# Appendix: Bond length against coordination from bond valence

## Statement and conventions

A Sn(4+) site in amorphous zinc tin oxide is modelled as a cation of valence $V=4$ with $N$ oxygen neighbours at distances $R_1,\dots,R_N$. The valence is counted in units of the elementary charge, and $\ln$ is the natural logarithm. Each Sn–O bond carries a bond valence

$$
s(R)=\exp\!\left(\frac{R_0-R}{b}\right),
$$

where $R_0$ is the length of a bond with $s=1$ and $b>0$ is a length that sets how fast $s$ falls with distance. Both parameters belong to the cation–oxygen pair and do not depend on $N$.

If the valence is shared equally among the $N$ bonds, their common length is

$$
\boxed{R(N)=R_0+b\ln\frac{N}{V}}
$$

If one neighbour is removed from a shell with $N\ge 2$, and the remaining bonds again share the same $V$ equally, each of them shortens by

$$
\boxed{\Delta_N=R(N)-R(N-1)=b\ln\frac{N}{N-1}}
$$

The first derivation below counts valence. The second minimises the energy of a model of polar bonds and obtains the valence sum as a result.

## First derivation: counting valence

**Step 1: the sum rule.** The bond valences around the cation add up to its valence:

$$
\sum_{i=1}^{N}s(R_i)=V .
$$

**Step 2: equal sharing.** With the same valence in every bond, the sum is $Ns=V$, so that

$$
s=\frac{V}{N}.
$$

The function $s(R)$ decreases strictly with $R$. Equal valences therefore mean equal lengths, and the value $V/N$ fixes one length $R(N)$.

**Step 3: inversion.** Setting the exponential equal to $V/N$ and taking the logarithm gives

$$
\frac{R_0-R(N)}{b}=\ln\frac{V}{N}
\quad\Longrightarrow\quad
R(N)=R_0-b\ln\frac{V}{N}=R_0+b\ln\frac{N}{V}.
$$

For $N=V$ the logarithm vanishes and the length is $R_0$. A shell with $N>V$ has longer bonds, and a shell with $N<V$ has shorter ones.

**Step 4: removal of one neighbour.** Before the removal each bond carries $V/N$; afterwards each of the $N-1$ remaining bonds carries $V/(N-1)$. The gain per bond is

$$
\frac{V}{N-1}-\frac{V}{N}=\frac{V}{N(N-1)} .
$$

Multiplied by the $N-1$ remaining bonds, this gives $V/N$, which is the valence of the lost bond. The change in length follows by subtraction:

$$
\Delta_N=b\ln\frac{N}{V}-b\ln\frac{N-1}{V}=b\ln\frac{N}{N-1}.
$$

Both $R_0$ and $V$ have cancelled. The shift can also be written as an integral,

$$
\Delta_N=\int_{N-1}^{N}\frac{b}{n}\,dn ,
$$

and since the integrand falls from $b/(N-1)$ to $b/N$ over the interval, the shift obeys

$$
\frac{b}{N}<\Delta_N<\frac{b}{N-1}.
$$

The shift is thus larger when the shell from which the neighbour is taken is smaller.

**Numbers for the model site.** With assumed parameters $R_0=$ 1.9 Å and $b=$ 0.37 Å, the formulas give the following lengths.

| $N$ | $s=V/N$ | $R(N)$ in Å | $\Delta_N$ in Å |
|:--:|:--:|:--:|:--:|
| 4 | 1 | 1.900 | 0.106 |
| 5 | 4/5 | 1.983 | 0.083 |
| 6 | 2/3 | 2.050 | 0.067 |

The last column is the shortening of the remaining bonds when a shell of $N$ neighbours loses one of them. These lengths are results of the model with its assumed parameters.

## Second derivation: minimum of the bond energy

This route does not use the valence sum. It starts from the energy levels of a cation orbital coupled to its oxygen neighbours and asks which bond lengths minimise the energy at given $N$.

**Step 1: the levels.** Let the cation have one s-like orbital at energy $+\delta$, and let each oxygen have one orbital, directed at the cation, at energy $-\delta$, with $\delta>0$. The orbitals are taken as orthonormal. The cation orbital couples to oxygen $i$ with matrix element $-t_i$, where $t_i>0$, and the oxygens do not couple to each other. For an eigenstate with amplitude $c$ on the cation and $o_i$ on oxygen $i$, the equations at energy $\mathcal E$ are

$$
\delta c-\sum_i t_i o_i=\mathcal E c,\qquad
-t_i c-\delta o_i=\mathcal E o_i .
$$

States with $c=0$ have $\mathcal E=-\delta$ and satisfy $\sum_i t_i o_i=0$. This is one condition on $N$ amplitudes, so there are $N-1$ such states. For $c\neq0$ the second equation excludes $\mathcal E=-\delta$ and gives $o_i=-t_i c/(\mathcal E+\delta)$. Insertion into the first equation yields

$$
(\mathcal E-\delta)(\mathcal E+\delta)=\sum_i t_i^2\equiv T
\quad\Longrightarrow\quad
\mathcal E=\pm\sqrt{\delta^2+T}.
$$

**Step 2: the electronic energy.** In the ionic limit $T\to0$ the cation orbital is empty and each oxygen orbital holds two electrons. The $2N$ electrons therefore fill the lower level $-\sqrt{\delta^2+T}$ and the $N-1$ levels at $-\delta$. Measured from the uncoupled energy $-2N\delta$, the electronic energy is

$$
E_{\rm el}=-2\sqrt{\delta^2+T}-2(N-1)\delta+2N\delta
=-2\left(\sqrt{\delta^2+T}-\delta\right).
$$

**Step 3: dependence on distance.** The coupling is taken to decay exponentially, with its square falling over the length $b$:

$$
t(R)^2\propto e^{-R/b}.
$$

The short-range repulsion of each pair is taken to be proportional to the same square. It is written as $t_i^2/\varepsilon$, where $\varepsilon$ is a positive energy. The total energy then depends on the bond lengths through $T$ alone:

$$
E(T)=\frac{T}{\varepsilon}-2\left(\sqrt{\delta^2+T}-\delta\right).
$$

**Step 4: the minimum.** The derivative with respect to one bond length is

$$
\frac{\partial E}{\partial R_i}
=\frac{dE}{dT}\,\frac{\partial T}{\partial R_i}
=-\frac{t_i^2}{b}\left(\frac{1}{\varepsilon}-\frac{1}{\sqrt{\delta^2+T}}\right).
$$

At finite distance $t_i^2$ is positive, so the bracket must vanish. This requires $\sqrt{\delta^2+T}=\varepsilon$, or

$$
T=T_*=\varepsilon^2-\delta^2 ,
$$

which is positive for $\varepsilon>\delta$. The second derivative

$$
\frac{d^2E}{dT^2}=\frac{1}{2(\delta^2+T)^{3/2}}
$$

is positive for every $T\ge0$, so $T_*$ is the minimum. The energy there is

$$
E(T_*)=\frac{\varepsilon^2-\delta^2}{\varepsilon}-2(\varepsilon-\delta)
=-\frac{(\varepsilon-\delta)^2}{\varepsilon},
$$

which is negative, so the shell is bound.

**Step 5: the coordination law.** Neither $\varepsilon$ nor $\delta$ depends on $N$, so the sum of the squared couplings has the same equilibrium value for every coordination. For $N$ bonds of equal length,

$$
N\,t\big(R(N)\big)^2=T_* .
$$

Comparing shells with $N$ and $M$ neighbours gives

$$
N e^{-R(N)/b}=M e^{-R(M)/b}
\quad\Longrightarrow\quad
R(N)-R(M)=b\ln\frac{N}{M}.
$$

With $M=N-1$ this is the shortening $\Delta_N$. With $M=V$, and with $R_0$ defined as the equilibrium length of the shell that has one neighbour per unit of valence, it becomes

$$
R(N)=R_0+b\ln\frac{N}{V}.
$$

This definition of $R_0$ agrees with that of the first derivation, because equal sharing among $N=V$ bonds gives $s=1$.

**Step 6: the valence sum as a result.** The definition of $R_0$ means $V\,t(R_0)^2=T_*$. Dividing the equilibrium condition $\sum_i t_i^2=T_*$ by $t(R_0)^2$ gives, for equal or unequal lengths,

$$
\sum_{i=1}^{N}\frac{t(R_i)^2}{t(R_0)^2}
=\sum_{i=1}^{N}\exp\!\left(\frac{R_0-R_i}{b}\right)=V .
$$

In this model the bond valence is the squared coupling in units of its value at $R_0$, and the sum rule is the condition of minimum energy.

**Numbers for the model site.** Take assumed energies $\delta=$ 2 eV and $\varepsilon=$ 3 eV, with $R_0$ and $b$ as before. The coupling at $R_0$ must then be $t(R_0)=\sqrt{T_*/V}=$ 1.12 eV. Minimising $E$ numerically over the common length of six bonds gives 2.050 Å, and for five bonds 1.983 Å, in agreement with the table. The energy at the minimum is −0.333 eV in both cases.

How does the energy curve of a shell change when it gains or loses a neighbour? The plot shows $E$ against the common bond length for $N=4$, 5 and 6, with $\delta=$ 2 eV, $\varepsilon=$ 3 eV, $R_0=$ 1.9 Å and $b=$ 0.37 Å held fixed. Each added neighbour shifts the whole curve to longer bonds, by less each time, and leaves the depth of the minimum unchanged.

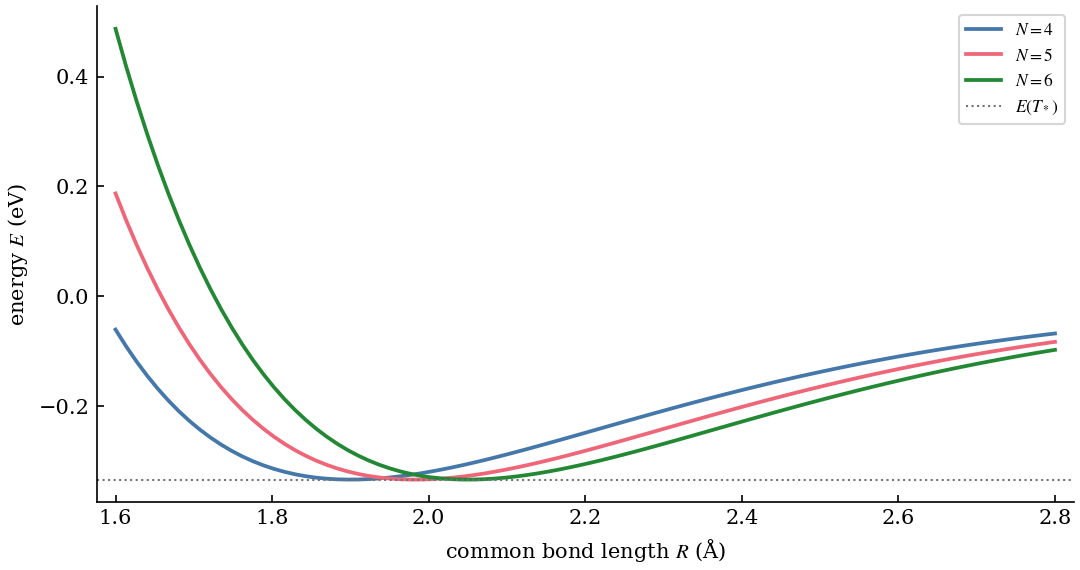

## What each route assumes

**Shared premises.** Both routes treat a single shell with a definite number of neighbours, and both take $R_0$ and $b$ as independent of $N$. Both also need equal bond lengths as a separate premise. The valence sum is one equation for $N$ lengths. In the second route the energy depends on the lengths through $T$ alone, so any redistribution of lengths that keeps $T=T_*$ leaves the energy unchanged.

**The first route** assumes the exponential form of $s(R)$, the sum rule, and equal sharing. It needs no energy function. For the removal of a neighbour it assumes in addition that the cation keeps its valence $V$.

**The second route** assumes

- one cation orbital and one filled orbital per oxygen, with level energies independent of distance and coordination;
- no coupling or repulsion between the oxygens;
- a squared coupling that decays exponentially over the length $b$;
- a pair repulsion proportional to that squared coupling;
- $\varepsilon>\delta$, and bond lengths that are free to relax to the minimum.

The valence sum is not among these premises. The number $V$ enters through the choice of reference shell, so this route derives the dependence on $N$ and leaves $R_0$ to be supplied for each cation.

The premise of fixed valence appears here as a premise about filling. A removed oxygen takes its orbital and two electrons out of the count, and the upper level $+\sqrt{\delta^2+T}$ stays empty. If two further electrons occupied that level, they would add $+2\sqrt{\delta^2+T}$ and cancel the attractive term. The energy would then be $T/\varepsilon+2\delta$, which increases with $T$ and has no minimum at finite bond length. The formula for $\Delta_N$ therefore applies to a site that does not take up the electrons left by a missing neutral oxygen atom.

**Unequal bonds.** If the sum rule holds but the lengths differ, the mean length follows from $R_i=R_0-b\ln s_i$. The logarithm is concave, so the mean of $\ln s_i$ cannot exceed the logarithm of the mean valence $V/N$. Hence

$$
\frac1N\sum_{i=1}^{N}R_i\;\ge\;R_0+b\ln\frac{N}{V},
$$

with equality when all bonds are equal. As an example, let the lengths in a five-fold shell deviate from their mean by $0$, $\pm u_1$ and $\pm u_2$, with assumed values $u_1=$ 0.1 Å and $u_2=$ 0.05 Å. The sum rule then places the mean above $R(5)$ by

$$
b\ln\!\left[\frac{1+2\cosh(u_1/b)+2\cosh(u_2/b)}{5}\right],
$$

which is 0.0067 Å. This is 0.10 times the shortening $\Delta_6$.

**Mixed coordination.** In a network whose sites differ in $N$, the formula applies to each shell and the averages must be taken afterwards. Let $\langle\cdot\rangle$ denote the mean over sites. Since $\ln N$ is concave and $N\ln N$ is convex,

$$
\langle R(N)\rangle\;\le\;R\big(\langle N\rangle\big)\;\le\;\frac{\langle N R(N)\rangle}{\langle N\rangle},
$$

where the right-hand side is the mean over bonds. For a model network with equal numbers of five-fold and six-fold Sn sites, the three lengths are 2.0163 Å, 2.0178 Å and 2.0194 Å.